# Two-centre two-electron bond: polarity and correlation in the delocalization index

## 1. Premises and conventions

- Two electrons in a normalized singlet state. The spatial function $\Phi(\mathbf r_1,\mathbf r_2)$ is symmetric under exchange; the spin factor is normalized and drops out of every spatial probability.
- Space is divided into two disjoint domains $A$ and $B$ that together fill it. $\chi_A(i)$ equals 1 if electron $i$ is in $A$ and 0 otherwise; $\chi_B(i)=1-\chi_A(i)$.
- Domain populations are $N_A=\chi_A(1)+\chi_A(2)$ and $N_B=2-N_A$.
- The one-electron probability is $p=\langle\chi_A(1)\rangle=\langle\chi_A(2)\rangle$, with $0<p<1$. The polarity is $q=2p-1$. Hence $\langle N_A\rangle=2p=1+q$ and $\langle N_B\rangle=2(1-p)=1-q$.
- $P(n_A,n_B)$ is the probability of finding $n_A$ electrons in $A$ and $n_B$ in $B$.
- The pair density $\rho_2=2|\Phi|^2$ integrates to 2, the number of ordered pairs. The density is $\rho(\mathbf r)=2\int|\Phi(\mathbf r,\mathbf r')|^2d\mathbf r'$.
- The delocalization index is

$$\delta=2\int_A\! d\mathbf r_1\int_B\! d\mathbf r_2\,\big[\rho(\mathbf r_1)\rho(\mathbf r_2)-\rho_2(\mathbf r_1,\mathbf r_2)\big].\tag{1}$$

## 2. The counting distribution

Exchange symmetry makes the two ways of placing one electron in each domain equally probable:

$$P(2,0)=\langle\chi_A(1)\chi_A(2)\rangle,\qquad P(1,1)=2\langle\chi_A(1)\chi_B(2)\rangle .$$

Insert $\chi_A(2)+\chi_B(2)=1$ into $p=\langle\chi_A(1)\rangle$:

$$p=P(2,0)+\tfrac12P(1,1),\qquad 1-p=P(0,2)+\tfrac12P(1,1).\tag{2}$$

The second relation follows in the same way from $\langle\chi_B(1)\rangle$. At given $p$, one number remains free. Independent electrons would give $P(1,1)=2p(1-p)$. Define the correlation factor $f$ as the relative excess over this value:

$$P(1,1)=2p(1-p)(1+f).\tag{3}$$

Equation (2) then fixes the other two probabilities:

$$P(2,0)=p^2-p(1-p)f,\qquad P(0,2)=(1-p)^2-p(1-p)f.\tag{4}$$

Sign convention: $f>0$ means that the electrons are found in different domains more often than independent electrons with the same $p$. Equivalently, the covariance of $\chi_A(1)$ and $\chi_A(2)$ is $P(2,0)-p^2=-p(1-p)f$. Each indicator has variance $p(1-p)$, so $f$ is minus their correlation coefficient.

## 3. The delocalization index

The first term of (1) contains $\int_A\rho\int_B\rho=\langle N_A\rangle\langle N_B\rangle=4p(1-p)$.

For the second term,

$$\int_A\!\int_B\rho_2=2\langle\chi_A(1)\chi_B(2)\rangle=P(1,1).$$

Therefore

$$\delta=2\big[4p(1-p)-P(1,1)\big].$$

Insert (3):

$$\delta=2\big[4p(1-p)-2p(1-p)(1+f)\big]=4p(1-p)(1-f).$$

Since $4p(1-p)=(1+q)(1-q)$,

$$\boxed{\;\delta=(1-q^2)(1-f)\;}\tag{5}$$

The same index measures a fluctuation. The self-terms $\chi_A(i)\chi_B(i)$ vanish because the domains are disjoint, so $\langle N_AN_B\rangle=P(1,1)$ and $\delta=-2\,\mathrm{cov}(N_A,N_B)$. With $N_B=2-N_A$ this becomes

$$\delta=2\,\mathrm{var}(N_A).\tag{6}$$

**Separation of the two losses.** Equation (5) rearranges to

$$1-\delta=q^2+(1-q^2)f.\tag{7}$$

The first term is the reduction by polarity at $f=0$. The second is the further change by correlation at fixed $q$; it is a reduction for $f>0$.

**One doubly occupied orbital.** If $\Phi=\varphi(\mathbf r_1)\varphi(\mathbf r_2)$, the expectation value of a product of one-electron indicators factorizes. Thus $P(2,0)=p^2$, $f=0$ and $\delta=1-q^2$. The value 1 is reached at $q=0$.

**Bounds.** Polarity restricts correlation. Nonnegative probabilities in (3) and (4) require

$$-1\le f\le\min\!\Big(\frac{p}{1-p},\frac{1-p}{p}\Big)=\frac{1-|q|}{1+|q|}.$$

Put the two ends into (5):

$$2|q|(1-|q|)\le\delta\le2(1-q^2).\tag{8}$$

For $0<|q|<1$ the lower bound is positive. A pair with a fractional mean population therefore cannot have $\delta=0$.

## 4. Two orbitals with zero overlap

Take two real orthonormal orbitals $a$ and $b$. The zero-overlap model assigns $a$ wholly to $A$ and $b$ wholly to $B$: within the model space, $\chi_A$ is represented by the projector on $a$ and $\chi_B$ by the projector on $b$. This representation is a premise; the coupling between the orbitals enters below as an independent parameter.

Write $ab$ for $a(\mathbf r_1)b(\mathbf r_2)$. A real singlet function is

$$\Phi=x_A\,aa+x_c\,\frac{ab+ba}{\sqrt2}+x_B\,bb,\qquad x_A^2+x_c^2+x_B^2=1.$$

The projectors give

$$P(2,0)=x_A^2,\quad P(1,1)=x_c^2,\quad P(0,2)=x_B^2,\quad q=x_A^2-x_B^2.\tag{9}$$

**Correlation factor from the probabilities.** By (2), $1+q=2P(2,0)+P(1,1)$ and $1-q=2P(0,2)+P(1,1)$. Multiply these, and use $P(2,0)+P(0,2)=1-P(1,1)$:

$$1-q^2=4P(2,0)P(0,2)+2P(1,1)-P(1,1)^2.$$

Equation (3) also reads $2P(1,1)=(1-q^2)(1+f)$. Subtraction gives

$$(1-q^2)f=P(1,1)^2-4P(2,0)P(0,2).\tag{10}$$

**Two configurations.** The coefficients of $aa,ab,ba,bb$ form the real symmetric matrix

$$M=\begin{pmatrix}x_A&x_c/\sqrt2\\x_c/\sqrt2&x_B\end{pmatrix}.$$

An orthogonal rotation of $a,b$ to $\varphi_1,\varphi_2$ diagonalizes it. Thus every real singlet in this space is a two-configuration function

$$\Phi=c_1\,\varphi_1\varphi_1+c_2\,\varphi_2\varphi_2,\qquad c_1^2+c_2^2=1.$$

The determinant is unchanged by the rotation, so

$$2c_1c_2=2x_Ax_B-x_c^2.\tag{11}$$

Factor (10) as a difference of squares:

$$(1-q^2)f=(x_c^2-2x_Ax_B)(x_c^2+2x_Ax_B)=-2c_1c_2\,(x_c^2+2x_Ax_B).$$

With (5) this becomes

$$\boxed{\;\delta=1-q^2+2c_1c_2\,(x_c^2+2x_Ax_B)\;}\tag{12}$$

**Symmetric case.** For $x_A=x_B$, $q=0$ and the last bracket equals $x_c^2+x_A^2+x_B^2=1$. Hence

$$\delta=1+2c_1c_2,\qquad f=-2c_1c_2.\tag{13}$$

The orbitals are then $g=(a+b)/\sqrt2$ and $u=(a-b)/\sqrt2$. Opposite signs of $c_1$ and $c_2$ reduce $\delta$ below 1.

## 5. Symmetric bond: $\delta$ from $U$ and $t$

The model Hamiltonian has the one-electron part

$$ha=-t\,b,\qquad hb=-t\,a,\qquad t>0.$$

The interaction multiplies $aa$ and $bb$ by $U\ge0$ and gives zero on $ab$ and $ba$. Energies are measured from the configuration with one electron on each centre, so $U$ is the repulsion on one centre minus that between the centres.

The one-electron part gives $hg=-tg$ and $hu=tu$. The product functions obey

$$gg=\tfrac12(aa+bb+ab+ba),\qquad uu=\tfrac12(aa+bb-ab-ba).$$

Their sum is $aa+bb$. The interaction therefore maps either of them to $\tfrac U2(aa+bb)=\tfrac U2(gg+uu)$. In the basis $(gg,uu)$,

$$H=\frac U2\,\mathbf 1+K,\qquad K=\begin{pmatrix}-2t&U/2\\U/2&2t\end{pmatrix}.$$

Direct multiplication gives $K^2=D^2\,\mathbf 1$ with $D=\tfrac12\sqrt{U^2+16t^2}$. The eigenvalues of $K$ are $\pm D$, and the projector on the lower state is $\tfrac12(\mathbf 1-K/D)$. Its off-diagonal element is $c_1c_2$:

$$c_1c_2=-\frac{U}{4D},\qquad 2c_1c_2=-\frac{U}{\sqrt{U^2+16t^2}}.$$

The remaining singlet, $(aa-bb)/\sqrt2$, has energy $U$ and is odd under exchange of the centres. The lower even state has energy $U/2-D<0\le U$, so it is the singlet ground state. From (13),

$$\boxed{\;\delta=1+2c_1c_2=1-\frac{U}{\sqrt{U^2+16t^2}}\;}\tag{14}$$

At $U=0$, $\delta=1$. For $U/t\to\infty$, expansion of the square root gives $\delta\to8t^2/U^2$ to leading order, and the index tends to zero although $q=0$ throughout.

## 6. Polar bond

Give the centres different site energies, with $A$ the lower one:

$$ha=-\tfrac\Delta2a-t\,b,\qquad hb=\tfrac\Delta2b-t\,a,\qquad\Delta\ge0,$$

and keep the same $U$ on both centres. Let $s=(ab+ba)/\sqrt2$. The sum $h(1)+h(2)$ takes $aa$ to $-\Delta\,aa-\sqrt2\,t\,s$, takes $bb$ to $\Delta\,bb-\sqrt2\,t\,s$, and takes $s$ to $-\sqrt2\,t(aa+bb)$. In the basis $(aa,s,bb)$,

$$H=\begin{pmatrix}U-\Delta&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U+\Delta\end{pmatrix}.$$

**Ground-state energy.** Write the eigenvalue as $-W$ and set $u_0=U+W$. Look for a root below all diagonal elements, so $W>0$ and $u_0>\Delta$. The outer rows give

$$\frac{x_A}{x_c}=\frac{\sqrt2\,t}{u_0-\Delta},\qquad\frac{x_B}{x_c}=\frac{\sqrt2\,t}{u_0+\Delta}.\tag{15}$$

Here $x_c\ne0$, since $x_c=0$ would make both outer amplitudes vanish. The middle row gives

$$W=2t^2\Big(\frac1{u_0-\Delta}+\frac1{u_0+\Delta}\Big),\qquad\text{or}\qquad W(u_0^2-\Delta^2)=4t^2u_0.\tag{16}$$

In the first form the left side rises with $W$ and the right side falls. At the lower end of the allowed range, $W\to\max(0,\Delta-U)$, the right side is larger; for large $W$ the left side is larger. There is exactly one root in this range. Every other eigenvalue is at or above the smallest diagonal element, so this root gives the ground state.

**Probabilities.** Square and add the ratios in (15), then eliminate $u_0^2-\Delta^2$ with (16):

$$\frac{x_A^2+x_B^2}{x_c^2}=\frac{4t^2(u_0^2+\Delta^2)}{(u_0^2-\Delta^2)^2}=\frac{W^2(u_0^2+\Delta^2)}{4t^2u_0^2}.$$

Normalization gives

$$P(1,1)=\Big[1+\frac{W^2(u_0^2+\Delta^2)}{4t^2u_0^2}\Big]^{-1}.\tag{17}$$

The difference of the squared ratios is $8t^2u_0\Delta/(u_0^2-\Delta^2)^2$, hence

$$q=P(1,1)\,\frac{\Delta W^2}{2t^2u_0}.\tag{18}$$

**Correlation.** The product of the ratios, again with (16), is

$$\frac{2x_Ax_B}{x_c^2}=\frac{4t^2}{u_0^2-\Delta^2}=\frac{W}{U+W}\equiv r.$$

Equation (11) becomes $2c_1c_2=-P(1,1)(1-r)$, and the bracket in (12) is $P(1,1)(1+r)$. Therefore

$$(1-q^2)f=P(1,1)^2(1-r^2),\tag{19}$$

$$\boxed{\;\delta=1-q^2-P(1,1)^2\Big[1-\Big(\frac{W}{U+W}\Big)^2\Big]\;}\tag{20}$$

For $U>0$, $0<r<1$ and thus $f>0$: on-site repulsion makes the electrons avoid sharing a domain, and $\delta<1-q^2$.

**Two checks.**

- $\Delta=0$: (16) reduces to $W(U+W)=4t^2$, so $U+2W=\sqrt{U^2+16t^2}$. From (17), $P(1,1)=(U+W)/(U+2W)$. Then $2c_1c_2=-P(1,1)U/(U+W)=-U/(U+2W)$, which recovers (14).
- $U=0$: $u_0=W$ and (16) gives $W=\sqrt{\Delta^2+4t^2}$. Equation (17) becomes $P(1,1)=2t^2/W^2$, because $4t^2+W^2+\Delta^2=2W^2$. Thus $q=\Delta/W$, $r=1$, $f=0$ and $\delta=1-q^2=4t^2/(\Delta^2+4t^2)$.

## 7. Illustration: a model Si–H bond pair at a silicon surface

Treat one Si–H bond of a hydrogen-terminated silicon surface as an isolated two-electron, two-orbital pair. Domain $A$ is the hydrogen side and $B$ the silicon side. The model parameters are assumed: $t=$ 3 eV, $U=$ 6 eV and $\Delta=$ 4 eV, with the lower site energy assigned to hydrogen. The results belong to this model.

**Energy.** The root of (16) is $W=$ 4.181 eV, so $u_0=U+W=$ 10.18 eV.

**Distribution.** Equations (17) and (18) give $P(1,1)=$ 0.641 and $q=$ 0.245, hence $p=(1+q)/2=$ 0.622. Equation (2) supplies the other two entries. The last column holds independent electrons with the same $p$.

| Electrons in $A$, $B$ | Correlated pair | Independent electrons |
|---|---:|---:|
| 2, 0 | 0.302 | 0.387 |
| 1, 1 | 0.641 | 0.470 |
| 0, 2 | 0.0574 | 0.143 |

**Index.** Equation (19) gives $f=$ 0.363. With $1-q^2=$ 0.940, equation (5) yields

$\delta=(1-q^2)(1-f)=$ **0.599**.

**Losses.** In (7), polarity contributes $q^2=$ 0.0598 and correlation contributes $(1-q^2)f=$ 0.341. Correlation is the larger loss in this model.

**Same pair without repulsion.** Set $U=0$ and keep $t$ and $\Delta$. Then $q=$ 0.555 and $\delta=$ 0.692. For these parameters, repulsion lowers the polarity and still lowers $\delta$: the gain in $1-q^2$ is outweighed by the factor $1-f$.

The index $\delta$ first rises slightly with $U$, passes a maximum and then falls, while $1-q^2$ rises throughout. Both are plotted against the on-site repulsion at fixed $t=$ 3 eV and $\Delta=$ 4 eV. The widening gap between the curves is the correlation loss $(1-q^2)f$; at weak repulsion it is smaller than the gain from reduced polarity.

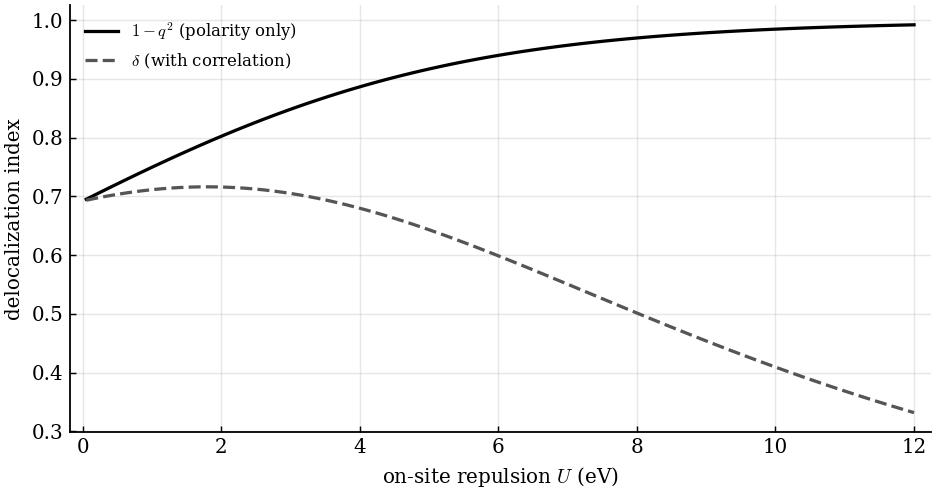

